# Best anneal time for reading a self-diffusion coefficient from a superlattice harmonic

**Conventions.** A periodic stack of $^{28}$Si and $^{30}$Si layers has period $L_p$ along $x$. $c(x,t)$ is the atomic fraction of $^{30}$Si, $D$ the self-diffusion coefficient, $t$ the anneal time.

**Premises.**

- Native point defects carry the self-diffusion. Their concentrations are uniform and constant during the anneal, so $D$ is constant.
- $D$ is the same for both isotopes.
- The stack is treated as infinite and periodic.

The dimensionless anneal time is
$$u=\frac{4\pi^2Dt}{L_p^2}.$$

## Problem 1. Harmonics of the as-grown stack

Layers of width $w$ with fraction $c_h$ alternate with layers of width $L_p-w$ with fraction $c_l<c_h$. The interfaces are sharp. Put $x=0$ at the centre of a $c_h$ layer and find the cosine amplitudes $A_n(0)$ in
$$c(x,0)=\bar c+\sum_{n\ge1}A_n(0)\cos\frac{2\pi nx}{L_p}.$$

**Solution.** The profile is even in $x$, so cosines suffice. Projection gives
$$A_n(0)=\frac{2}{L_p}\int_{\text{period}}c(x,0)\cos\frac{2\pi nx}{L_p}\,dx .$$
The constant $c_l$ integrates to zero over a period. The excess $c_h-c_l$ remains on $|x|<w/2$:
$$A_n(0)=\frac{2(c_h-c_l)}{L_p}\int_{-w/2}^{w/2}\cos\frac{2\pi nx}{L_p}\,dx=\frac{2(c_h-c_l)}{\pi n}\sin\frac{\pi nw}{L_p}.$$

For equal layers, $w=L_p/2$:

- even $n$: $A_n(0)=0$;
- odd $n$: $|A_n(0)|=2(c_h-c_l)/(\pi n)$.

With isotopically pure layers, $c_h=1$ and $c_l=0$, the first amplitude is $A_1(0)=2/\pi$.

## Problem 2. Decay of a harmonic

Show that each harmonic decays on its own, and find its rate.

**Solution.** The flux $-D\,\partial c/\partial x$ and conservation of atoms give
$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}.$$
Multiply by $(2/L_p)\cos(k_nx)$ with $k_n=2\pi n/L_p$ and integrate over one period. Two integrations by parts move both derivatives onto the cosine. The boundary terms cancel by periodicity. Hence
$$\frac{dA_n}{dt}=-k_n^2D\,A_n,\qquad A_n(t)=A_n(0)\,e^{-n^2u}.$$

For the first harmonic write $A=A_1(t)$ and $A_0=A_1(0)$:
$$A=A_0e^{-u}.$$

## Problem 3. From an amplitude error to an error of $D$

$A_0$, $L_p$ and $t$ are known. The reading is $A+\delta$, where $\delta$ has mean zero and standard deviation $s_A$. This $s_A$ does not depend on $t$, and $s_A\ll A$.

(a) Find the relative error $\varepsilon$ of $D$ to first order.
(b) Find the mean shift of the inferred $D$ to second order.

**Solution.** Inverting the decay law gives the estimate
$$\hat D=\frac{L_p^2}{4\pi^2t}\ln\frac{A_0}{A+\delta}.$$
Divide by the true $D=(L_p^2/4\pi^2t)\,u$ and use $\ln(A_0/A)=u$:
$$\frac{\hat D}{D}=1-\frac1u\ln\!\left(1+\frac{\delta}{A}\right)=1-\frac{\delta}{uA}+\frac{\delta^2}{2uA^2}-\dots$$

(a) The linear term has standard deviation $s_A/(uA)$. With $A=A_0e^{-u}$,
$$\boxed{\varepsilon(u)=\frac{s_A}{A_0}\,\frac{e^u}{u}}$$

The factor $1/u$ penalises a short anneal, in which the amplitude has changed little. The factor $e^u$ penalises a long one, in which little amplitude is left.

(b) The linear term averages to zero. The quadratic term leaves
$$\left\langle\frac{\hat D}{D}\right\rangle-1=\frac{s_A^2}{2uA^2}=\frac{u\,\varepsilon^2}{2}.$$
The estimate is biased upward, and the ratio of bias to error is $u\varepsilon/2$.

## Problem 4. The optimum and its width

(a) Find the anneal time that minimises $\varepsilon$.
(b) Within which range of $u$ does $\varepsilon$ stay below 1.1 times its minimum?

**Solution.** (a) Let $g(u)=e^u/u$. Then
$$g'(u)=\frac{e^u(u-1)}{u^2}.$$
This is negative for $0<u<1$ and positive for $u>1$. So $u=1$ is the one minimum on $u>0$, with $g(1)=e$:
$$\boxed{t_{\rm opt}=\frac{L_p^2}{4\pi^2D},\qquad \varepsilon_{\min}=\frac{e\,s_A}{A_0}}$$

At the optimum the amplitude has fallen to $A_0/e$. Halving $L_p$ at fixed $A_0$ and $s_A$ cuts $t_{\rm opt}$ to a quarter and leaves $\varepsilon_{\min}$ unchanged.

(b) The penalty relative to the minimum is
$$\frac{g(u)}{g(1)}=\frac{e^{u-1}}{u}=1+\frac{(u-1)^2}{2}+O\big((u-1)^3\big).$$
The linear term is absent, so a small mistiming costs an error of second order. Solving $e^{u-1}/u=$ 1.1 on each side of $u=1$ gives the range from $u=$ 0.624 to $u=$ 1.50.

## Problem 5. When $A_0$ must be measured too

$A_0$ is now read from an unannealed piece of the stack. Its error is independent of that of $A$ and has the same standard deviation $s_A$. Find the new optimum.

**Solution.** $\hat D$ is proportional to $\ln A_0-\ln A$. To first order the two independent errors add in squares:
$$\varepsilon'=\frac{1}{u}\sqrt{\frac{s_A^2}{A_0^2}+\frac{s_A^2}{A^2}}=\frac{s_A}{A_0}\,\frac{\sqrt{1+e^{2u}}}{u}.$$
Set the logarithmic derivative to zero:
$$\frac{e^{2u}}{1+e^{2u}}=\frac1u\quad\Longrightarrow\quad u-1=e^{-2u}.$$
The left side rises with $u$ and the right side falls, so there is one root. Multiply by $2e^{2(u-1)}$:
$$2(u-1)\,e^{2(u-1)}=2e^{-2}.$$
With the Lambert function $W$, defined by $W(z)e^{W(z)}=z$,
$$u'=1+\tfrac12W(2e^{-2}).$$
This is $u'=$ 1.109. Since $\varepsilon'$ grows without bound at both ends of $u>0$, the root is the minimum.

For the minimum value insert $e^{2u'}=1/(u'-1)$:
$$\varepsilon'_{\min}=\frac{s_A}{A_0}\,\frac{1}{\sqrt{u'(u'-1)}}.$$
The numerical factor is 2.878, against $e=$ 2.718 for known $A_0$. The best anneal becomes longer by the factor $u'$.

## Problem 6. Using a higher harmonic

The layers are equally wide, $A_0$ and all other initial amplitudes are known, and each harmonic is read with the same $s_A$. Take an odd $n\ge3$.

(a) Find the best anneal for harmonic $n$.
(b) For which anneals does harmonic $n$ give a smaller error than the first?

**Solution.** Replace $u$ by $n^2u$ and $A_0$ by $|A_n(0)|=A_0/n$ in the result of Problem 3:
$$\varepsilon_n(u)=\frac{s_A}{A_0}\,\frac{n\,e^{n^2u}}{n^2u}=\frac{s_A}{A_0}\,\frac{e^{n^2u}}{nu}.$$

(a) The minimum lies at $n^2u=1$:
$$t_n=\frac{t_{\rm opt}}{n^2},\qquad \varepsilon_{n,\min}=n\,\varepsilon_{\min}.$$
The anneal is $n^2$ times shorter and the error $n$ times larger.

(b) $\varepsilon_n<\varepsilon_1$ requires $e^{(n^2-1)u}<n$, that is
$$u<\frac{\ln n}{n^2-1}.$$
The optimum $u=1/n^2$ of harmonic $n$ meets this condition. For $n\ge3$ one has $\ln n>1$, hence $n^2\ln n>n^2-1$. An anneal cut to $t_n$ is therefore read better from harmonic $n$ than from the first.

## Problem 7. Planning with $D$ known within bounds

$t_{\rm opt}$ contains the unknown $D$. Before the anneal it is known that $D_1\le D\le D_2$, with $\rho=D_2/D_1>1$. The first harmonic is used and $A_0$ is known.

(a) Find the time $t_*$ that makes the largest possible $\varepsilon$ as small as possible.
(b) Compare $t_*$ with the optimum for the geometric mean $D_g=\sqrt{D_1D_2}$.
(c) If the time is set to the optimum for $D_g$, which bound gives the larger error?

**Solution.** (a) Let $u_1$ and $u_2=\rho u_1$ belong to $D_1$ and $D_2$. Since $g$ falls up to $u=1$ and rises beyond, its largest value on $[u_1,u_2]$ is at an end. Equate the ends:
$$\frac{e^{u_1}}{u_1}=\frac{e^{\rho u_1}}{\rho u_1}\quad\Longrightarrow\quad u_1=\frac{\ln\rho}{\rho-1}.$$
From $1-1/\rho<\ln\rho<\rho-1$ follows $u_1<1<u_2$. A shorter anneal raises $g(u_1)$, and a longer one raises $g(u_2)$. So the equal-ends time is the best:
$$\boxed{t_*=\frac{L_p^2}{4\pi^2}\,\frac{\ln(D_2/D_1)}{D_2-D_1}}$$
The largest error is then
$$\varepsilon_*=\frac{s_A}{A_0}\,\frac{\rho-1}{\ln\rho}\,\rho^{1/(\rho-1)}.$$

(b) With $y=\tfrac12\ln\rho$,
$$\frac{t_*}{t_{\rm opt}(D_g)}=\frac{\sqrt\rho\,\ln\rho}{\rho-1}=\frac{y}{\sinh y}<1.$$
The cautious anneal is the shorter one.

(c) Now $u=r$ at $D_2$ and $u=1/r$ at $D_1$, with $r=\sqrt\rho$. Then
$$\ln g(r)-\ln g(1/r)=r-\frac1r-2\ln r .$$
This vanishes at $r=1$ and has derivative $(1-1/r)^2>0$ for $r>1$. So the upper bound $D_2$ gives the larger error.

## Problem 8. A stack of period 20 nm at 800 °C

A $^{28}$Si/$^{30}$Si stack of period 20 nm has equal, isotopically pure layers with sharp interfaces. It is annealed at 800 °C. The amplitude is read with $s_A=$ 0.01 in atomic fraction. The temperature enters through $D$, for which the plan uses an assumed value $D_g=$ 3 × 10⁻²⁰ cm²/s, with an assumed uncertainty of a factor 2 either way.

(a) Find $t_{\rm opt}$, the amplitude left and the relative error of $D$.
(b) Check the error by direct inversion.
(c) Find the plan for measured $A_0$, and the plan for the third harmonic.
(d) Find the plan that guards against the uncertainty of $D$.

**Solution.** (a) With $D=D_g$,
$$t_{\rm opt}=\frac{L_p^2}{4\pi^2D_g}.$$
This is 3.38 × 10⁶ s, or 39.1 days. The first harmonic starts at $A_0=2/\pi=$ 0.637 and ends at $A_0/e=$ 0.234. The relative error is
$$\varepsilon_{\min}=\frac{e\,s_A}{A_0}=\frac{\pi e\,s_A}{2},$$
which is 4.27 %. The mean shift $\varepsilon_{\min}^2/2$ is 0.0912 %.

By Problem 4, anneals from 24.4 to 58.7 days keep the error below 1.1 times this minimum.

(b) At $u=1$ a reading $A\mp s_A$ gives $\hat D/D=1-\ln(1\mp\varepsilon_{\min})$. A reading low by $s_A$ puts $D$ too high by 4.36 %. A reading high by $s_A$ puts it too low by 4.18 %. Half the spread is 4.27 %, in agreement with (a).

(c) Problems 5 and 6 give, for $D=D_g$:

| Plan | Anneal in days | Relative error of $D$ in % |
|---|---|---|
| first harmonic, $A_0$ known | 39.1 | 4.27 |
| first harmonic, $A_0$ measured | 43.3 | 4.52 |
| third harmonic, $A_3(0)$ known | 4.34 | 12.8 |
| first harmonic, $A_0$ known, at the third's time | 4.34 | 15.8 |

The last two rows share one anneal time, and the third harmonic gives the smaller error.

(d) The bounds are $D_1=D_g/$2 and $D_2=$ 2 $D_g$. Problem 7 gives $t_*=$ 36.1 days, with a largest error of 5.40 % over the range. Annealing for $t_{\rm opt}(D_g)$ instead allows an error of up to 5.80 %, reached at $D=D_2$.

The lower bound $D_1$, the assumed value $D_g$ and the upper bound $D_2$ are compared by the relative error that each gives as a function of the anneal time, for the first harmonic with known $A_0$, $L_p=$ 20 nm and $s_A=$ 0.01. The curves for $D_1$ and $D_2$ cross at $t_*=$ 36.1 days: a shorter anneal raises the error at $D_1$, a longer one the error at $D_2$. The curve for $D_g$ has its flat minimum slightly later, at $t_{\rm opt}(D_g)=$ 39.1 days.

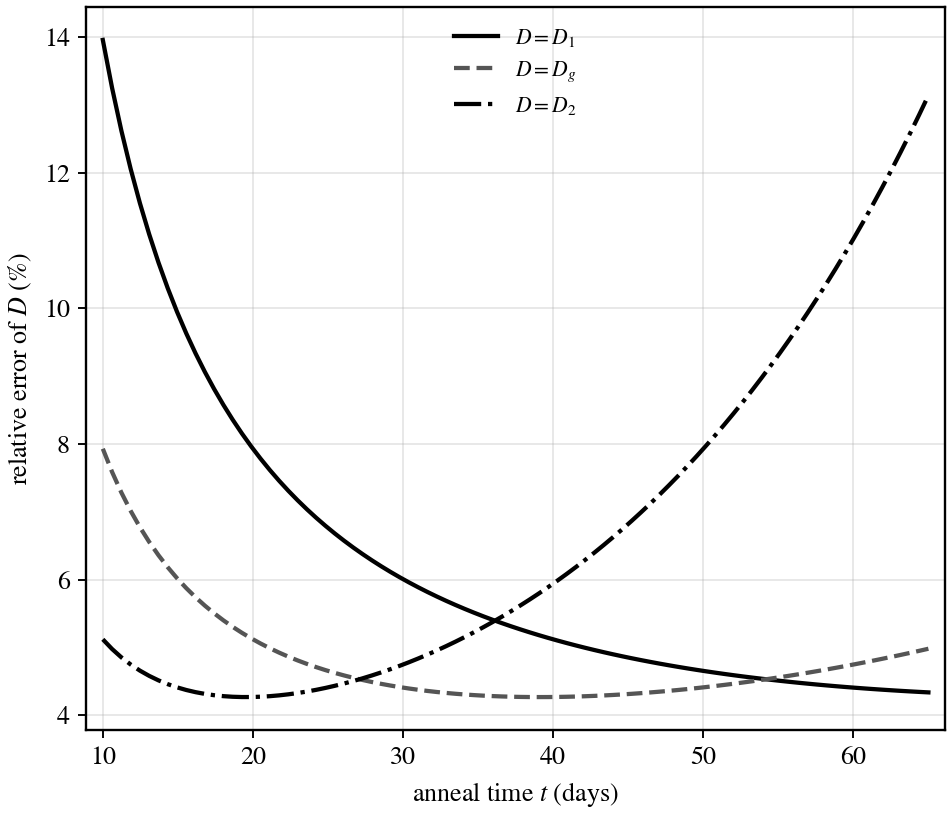

The times scale as $1/D_g$ and belong to the assumed $D_g$. The minimum error $e\,s_A/A_0$ does not contain $D$. After the anneal, the measured ratio gives $u=\ln(A_0/A)$, and with it $D=uL_p^2/(4\pi^2t)$ and the error $\varepsilon(u)$ that applies to the reading.